# Hard rods on a line (Tonks gas): what are the cluster integrals, and where does the fugacity series converge?

I am modelling methane in single file in a channel of AlPO4-5 as a row of hard rods of length $\sigma$ that cannot pass one another. How do I get the equation of state from the partition function, and from it all the virial coefficients $B_n$ and all the Mayer cluster integrals $b_l$? Up to what filling of the channel can I use the density series and the fugacity series? If one of them stops converging before the channel is full, does that signal a phase transition? I would like to see every step, and an example with numbers.

## Answer

The density series converges at every filling below close packing. The fugacity series for the pressure converges for $|z|\sigma\le 1/e$ and diverges beyond, which limits it to a filled fraction of 0.218 of the line. The limit is set by a branch point at negative fugacity, and there is no phase transition. The derivation follows.

### Premises and conventions

1. There are $N$ identical classical particles on the segment $0\le x\le L$, in equilibrium at temperature $T$, with $\beta=1/kT$.
2. The pair potential is $u(x)=\infty$ for $|x|<\sigma$ and $u(x)=0$ otherwise. The ends of the segment are hard walls, so the centres obey $\sigma/2\le x_i\le L-\sigma/2$.
3. All other degrees of freedom (momenta, transverse motion, internal states) contribute a factor $\zeta(T)$ per particle, which has the dimension of an inverse length and does not depend on the positions $x_i$.
4. Bulk quantities are taken in the limit $L\to\infty$, at fixed density $\rho=N/L$ or at fixed chemical potential $\mu$.

The canonical partition function is then $Q_N=\zeta^N Z_N$, with the configuration integral

$$Z_N=\frac{1}{N!}\int dx_1\cdots dx_N\,\prod_{i<j}e^{-\beta u(x_i-x_j)} . \tag{1}$$

The factor $1/N!$ is included in $Z_N$, and $Z_0=1$. The fugacity is defined as $z=\zeta e^{\beta\mu}$, an inverse length. The one-dimensional pressure $p$ is a force. I will use three dimensionless variables, the filling $\eta$, the reduced pressure $w$ and the reduced fugacity $t$:

$$\eta=\rho\sigma,\qquad w=\beta p\sigma,\qquad t=z\sigma .$$

### 1. The configuration integral

The integrand of (1) is 1 if no two rods overlap and 0 otherwise. It is symmetric under permutations of the particles, so each of the $N!$ orderings along the line contributes the same amount. Restricting the integral to $x_1<x_2<\dots<x_N$ therefore cancels the $1/N!$.

In this ordering the conditions $x_{i+1}-x_i\ge\sigma$ between neighbours imply $x_j-x_i\ge(j-i)\sigma$ for all $j>i$. The conditions between more distant pairs are thus satisfied automatically. Now subtract from each coordinate the length of rod that lies to its left:

$$y_i=x_i-\left(i-\tfrac12\right)\sigma .$$

This is a translation, with Jacobian 1. The left wall gives $y_1\ge0$, the neighbour conditions give $y_{i+1}\ge y_i$, and the right wall gives $y_N\le L-N\sigma$. Hence $Z_N$ is the volume of the region

$$0\le y_1\le y_2\le\dots\le y_N\le L-N\sigma .$$

A cube of side $L-N\sigma$ in $N$ dimensions splits into $N!$ such regions of equal volume, one for each ordering of the $y_i$. Therefore

$$Z_N=\frac{(L-N\sigma)^N}{N!}\quad\text{for } L\ge N\sigma, \tag{2}$$

and $Z_N=0$ for $L<N\sigma$, when the rods do not fit.

### 2. Equation of state and virial coefficients

The Helmholtz energy is $F=-kT\ln Q_N$ and the pressure is $p=-(\partial F/\partial L)_{N,T}$. Since $\zeta$ does not depend on $L$,

$$\beta p=\frac{\partial\ln Z_N}{\partial L}=\frac{N}{L-N\sigma},$$

which gives the equation of state

$$\boxed{\;\frac{p}{kT}=\frac{\rho}{1-\rho\sigma}\;}\qquad\text{or}\qquad w=\frac{\eta}{1-\eta},\quad \eta=\frac{w}{1+w}. \tag{3}$$

The virial coefficients are defined by $\beta p=\sum_{n\ge1}B_n\rho^n$. Expanding (3) as a geometric series gives

$$\boxed{\;B_n=\sigma^{\,n-1}\;} \tag{4}$$

This series converges for $|\eta|<1$, which includes every density below close packing. Its sum through order $n$ is

$$V_n=\sum_{j=1}^{n}\eta^j=w\,(1-\eta^n), \tag{5}$$

so truncating it there underestimates the pressure by the fraction $\eta^n$.

### 3. The fugacity as a function of pressure

Insert Stirling's formula $\ln N!=N\ln N-N+O(\ln N)$ into $F$. The remainder vanishes per particle in the limit of premise 4, which leaves

$$\beta F=N\left[\ln\frac{N}{\zeta\,(L-N\sigma)}-1\right].$$

Differentiate with respect to $N$ at fixed $L$ and $T$. The derivative of $\ln N$ inside the bracket contributes $+1$, which cancels the $-1$. The derivative of $-\ln(L-N\sigma)$ contributes $N\sigma/(L-N\sigma)$. Thus

$$\beta\mu=\ln\frac{N}{\zeta\,(L-N\sigma)}+\frac{N\sigma}{L-N\sigma}=\ln\frac{\beta p}{\zeta}+\beta p\sigma .$$

Exponentiating and multiplying by $\zeta$ gives

$$\boxed{\;z=\frac{p}{kT}\,e^{p\sigma/kT}\;}\qquad\text{or}\qquad t=we^{w}. \tag{6}$$

The function $we^w$ is negative for $w<0$ and rises strictly from 0 to $\infty$ for $w\ge0$. Each $t>0$ therefore has a single real solution, $w=W(t)$, where $W$ is the principal branch of the Lambert function.

### 4. The grand canonical pressure is the same

The cluster expansion is an expansion of the grand canonical pressure, so we need to show that this pressure also obeys (6). By (2), the grand partition function is

$$\Xi(L)=\sum_{0\le N\le L/\sigma}\frac{z^N(L-N\sigma)^N}{N!}.$$

It equals 1 for $0\le L\le\sigma$. It is continuous in $L$, because each new term starts from zero. For $L>\sigma$, differentiate term by term and put $M=N-1$:

$$\Xi'(L)=z\sum_{0\le M\le (L-\sigma)/\sigma}\frac{z^M\,(L-\sigma-M\sigma)^M}{M!}=z\,\Xi(L-\sigma).$$

In integral form this reads

$$\Xi(L)=\Xi(\sigma)+z\int_\sigma^L\Xi(L'-\sigma)\,dL' . \tag{7}$$

For $z>0$, let $s$ be the positive root of $s=ze^{-s\sigma}$. Any multiple $g(L)$ of $e^{sL}$ satisfies $g'(L)=z\,g(L-\sigma)$, and so it satisfies an equation of the same form as (7). I claim that

$$e^{s(L-\sigma)}\le\Xi(L)\le e^{sL}\quad\text{for all } L\ge0. \tag{8}$$

On $0\le L\le\sigma$ this holds because $\Xi=1$ there. Suppose it holds up to $L=n\sigma$, with $n\ge1$. For $L$ up to $(n+1)\sigma$, the right side of (7) contains values of $\Xi$ at arguments no larger than $n\sigma$, and they enter with positive weights. Replacing them by either bound reproduces that bound at $L$. By induction, (8) holds for all $L$.

Taking logarithms and dividing by $L$ gives

$$s\left(1-\frac{\sigma}{L}\right)\le\frac{\ln\Xi}{L}\le s .$$

The grand canonical pressure $\beta p=\lim_{L\to\infty}L^{-1}\ln\Xi$ therefore exists and equals $s$. The equation that defines $s$ is (6), so the two ensembles agree at every $z>0$.

### 5. The cluster integrals

The Mayer function $f(x)=e^{-\beta u(x)}-1$ equals $-1$ for $|x|<\sigma$ and 0 otherwise. With $f_{ij}=f(x_i-x_j)$, the cluster integrals are defined by $b_1=1$ and

$$b_l=\frac{1}{l!}\int dx_2\cdots dx_l\sum_{G}\ \prod_{(ij)\in G}f_{ij} . \tag{9}$$

The sum runs over the connected graphs $G$ on $l$ labelled points, $x_1$ is held at the origin, and the other coordinates run over the whole line. For a non-negative pair potential with integrable $f$, as here, Mayer's theorem states that

$$\beta p=\sum_{l\ge1}b_lz^l,\qquad \rho=z\frac{\partial(\beta p)}{\partial z}=\sum_{l\ge1}l\,b_lz^l \tag{10}$$

for sufficiently small $z$. Taylor coefficients are unique, so we can find every $b_l$ by inverting (6). Write

$$w=\sum_{l\ge1}c_lt^l,\qquad b_l=c_l\,\sigma^{l-1}.$$

Since $dt/dw=1$ at $w=0$, the map $t=we^w$ has an analytic inverse near the origin. A small loop once around $t=0$ corresponds to a small loop once around $w=0$. The coefficient of $t^{l-1}$ in $dw/dt$ is $l\,c_l$, so Cauchy's formula, followed by a change of variable from $t$ to $w$, gives

$$l\,c_l=\frac{1}{2\pi i}\oint\frac{dw}{dt}\,\frac{dt}{t^{l}}=\frac{1}{2\pi i}\oint\frac{e^{-lw}}{w^{l}}\,dw=\frac{(-l)^{l-1}}{(l-1)!}.$$

The last step takes the residue, which is the coefficient of $w^{l-1}$ in $e^{-lw}$. Dividing by $l$ and restoring $\sigma$,

$$\boxed{\;b_l=\frac{(-l\sigma)^{l-1}}{l!}\;} \tag{11}$$

In particular $b_2=-\sigma$, $b_3=\tfrac32\sigma^2$ and $b_4=-\tfrac83\sigma^3$.

**Check against the graphs.** For $l=2$ there is one graph, a single bond, and (9) gives $b_2=\tfrac12\int f\,dx=-\sigma$.

For $l=3$ there are three chains and one triangle. Each chain factorises into two bonds and contributes $(-2\sigma)^2=4\sigma^2$. The triangle contributes minus the area of the region $|x_2|<\sigma$, $|x_3|<\sigma$, $|x_2-x_3|<\sigma$. At fixed $x_2$ the allowed interval of $x_3$ has length $2\sigma-|x_2|$, so this area is

$$\int_{-\sigma}^{\sigma}\left(2\sigma-|x_2|\right)dx_2=3\sigma^2 .$$

Then $b_3=\tfrac16(12\sigma^2-3\sigma^2)=\tfrac32\sigma^2$, in agreement with (11).

**Check against the virial coefficients.** Inverting the density series in (10) gives

$$z=\rho-2b_2\rho^2+(8b_2^2-3b_3)\rho^3+O(\rho^4).$$

Substituting this into the pressure series gives $B_2=-b_2=\sigma$ and $B_3=4b_2^2-2b_3=\sigma^2$, in agreement with (4).

### 6. Where the fugacity series converges

The ratio of successive coefficients is

$$\left|\frac{c_{l+1}}{c_l}\right|=\frac{(l+1)^{l}}{(l+1)!}\,\frac{l!}{l^{\,l-1}}=\left(1+\frac1l\right)^{l-1}\longrightarrow e .$$

By the ratio test, the series converges for $|t|<1/e$ and diverges for $|t|>1/e$. On the circle $|t|=1/e$, Stirling's formula $l!\sim\sqrt{2\pi l}\,(l/e)^l$ gives terms of magnitude

$$|c_l|\,e^{-l}\sim\frac{1}{\sqrt{2\pi}\;l^{3/2}},$$

whose sum is finite. The pressure series thus converges absolutely and uniformly on the closed disc, and

$$\boxed{\;\sum_{l\ge1} b_lz^l\ \text{ converges if and only if }\ |z|\,\sigma\le\frac1e\;} \tag{12}$$

Its sum satisfies $we^w=t$ near the origin, hence throughout the open disc by the identity theorem, and on the boundary by continuity. For $0<t\le1/e$ the sum is real, so it is the physical pressure $W(t)$. The density series in (10) follows by termwise differentiation and has the same radius of convergence.

At the positive end of the interval of convergence, (6) and (3) give the reduced pressure $w_*=W(1/e)$ = 0.278 and the filling $\eta_*=w_*/(1+w_*)$ = 0.218.

### 7. The singularity that sets the radius

By the inverse function theorem, $w(t)$ continues analytically through any point at which

$$\frac{dt}{dw}=(1+w)\,e^{w}$$

is nonzero. This derivative has a single zero, $w=-1$, where $t=-1/e$. Every other point of the circle $|t|=1/e$ is therefore regular.

Our branch does reach this point: as $w$ decreases from 0 to $-1$, $t$ decreases monotonically from 0 to $-1/e$. To find the form of the singularity, put $w=-1+\delta$ and expand:

$$1+e\,t=1+(\delta-1)e^{\delta}=\tfrac12\delta^2+\tfrac13\delta^3+\dots$$

On our branch $\delta>0$, so

$$w=-1+\sqrt{2(1+e\,t)}+O(1+e\,t). \tag{13}$$

This is a square-root branch point at $z=-1/(e\sigma)$. No equilibrium state lies there, because $z=\zeta e^{\beta\mu}$ is positive for every real $\mu$. It limits the series at positive $z$ all the same, because a power series converges in a disc, and the disc cannot contain a singularity of the function.

For $t>0$ we have $w>0$ and $dt/dw>0$. The pressure and the density are thus analytic functions of $z$ along the whole positive axis, including $t=1/e$. Defining a phase transition as a non-analytic point of $p(z)$ at finite positive $z$, **the hard-rod gas has no phase transition**.

The relation $\eta=w/(1+w)$ also shows why the virial series is unaffected: it sends the branch point $w=-1$ to $\eta=\infty$. The sole singularity of $w(\eta)$ in the finite plane is the pole at close packing, $\eta=1$.

### 8. Numerical illustration: a model of methane in AlPO4-5

Take the following model for one channel. The molecular centres move in a straight tube of accessible cross-section $A$, in which their potential energy is a constant $-\varepsilon$ relative to the gas outside. Two molecules in the tube interact through the hard-rod potential of their axial separation. The internal partition function $q$ is the same inside and outside. The outside gas is classical and ideal, at pressure $P$.

With the thermal wavelength $\Lambda=h/\sqrt{2\pi mkT}$ for molecular mass $m$, the momenta contribute $\Lambda^{-3}$ per molecule and the transverse coordinates contribute $Ae^{\beta\varepsilon}$. Premise 3 then holds, with

$$\zeta=\frac{q\,A\,e^{\beta\varepsilon}}{\Lambda^3}.$$

In equilibrium the channel has the chemical potential of the ideal gas, for which $e^{\beta\mu}=\beta P\Lambda^3/q$. Both $q$ and $\Lambda$ cancel in $z=\zeta e^{\beta\mu}$, leaving $z=\beta PAe^{\beta\varepsilon}$, or

$$t=\frac{P}{P_0},\qquad P_0=\frac{kT}{A\sigma}\,e^{-\beta\varepsilon}. \tag{14}$$

Combining (14) with (6) and (3) gives the adsorption isotherm

$$P=P_0\,\frac{\eta}{1-\eta}\,\exp\!\left(\frac{\eta}{1-\eta}\right). \tag{15}$$

Let $T$ = 300 K, and take the assumed model parameters $\sigma$ = 0.4 nm, $A$ = 0.05 nm² and $\varepsilon$ = 150 meV. All the numbers that follow belong to this model and are not measured properties of methane or AlPO4-5.

Equation (14) gives $P_0$ = 626 kPa. By (12), the fugacity series converges up to the gas pressure $P_*=P_0/e$ = 230 kPa, where the channel holds 0.545 molecules per nanometre.

The partial sums of the fugacity series peel away from the exact reduced pressure $w=W(P/P_0)$ near $P_*$, and beyond it the longest sum turns away most steeply. The sums of five, ten and twenty terms are plotted against the gas pressure $P$ for this model at $T$ = 300 K, with $P_0$ = 626 kPa. The exact curve passes smoothly through $P_*$: the series fails there, but the channel undergoes no phase transition.

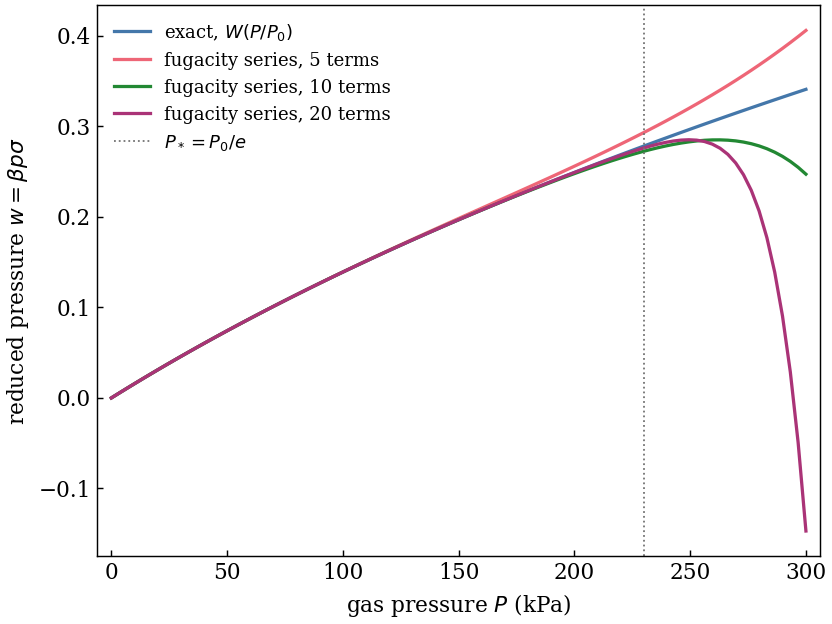

The table compares one gas pressure below $P_*$ with one above it. Here $S_n=\sum_{l=1}^{n}c_lt^l$ is the partial sum of the fugacity series, and $V_n$ is the partial sum (5) of the virial series at the filling listed. Both are to be compared with $w$.

| Quantity | $P$ = 100 kPa | $P$ = 500 kPa |
|---|---|---|
| $t=P/P_0$ | 0.160 | 0.799 |
| $w=W(t)$ | 0.13909 | 0.48976 |
| $\eta=w/(1+w)$ | 0.122 | 0.329 |
| $\rho$ in nm⁻¹ | 0.305 | 0.822 |
| $p$ in meV/nm | 8.99 | 31.7 |
| $S_5$ | 0.13923 | 1.54 |
| $S_{10}$ | 0.13909 | −18.6 |
| $S_{20}$ | 0.13909 | −1.63 × 10⁴ |
| $V_5$ | 0.13909 | 0.48788 |
| $V_{10}$ | 0.13909 | 0.48975 |

At 100 kPa, $t$ is below $1/e$ and both series converge to $w$. At 500 kPa, $t$ exceeds $1/e$, and the error of the fugacity sum grows from $S_5$ to $S_{10}$ to $S_{20}$. In that same state the rods cover a fraction 0.329 of the channel, and ten terms of the virial series give the pressure with a relative error of $\eta^{10}$ = 1.5 × 10⁻⁵.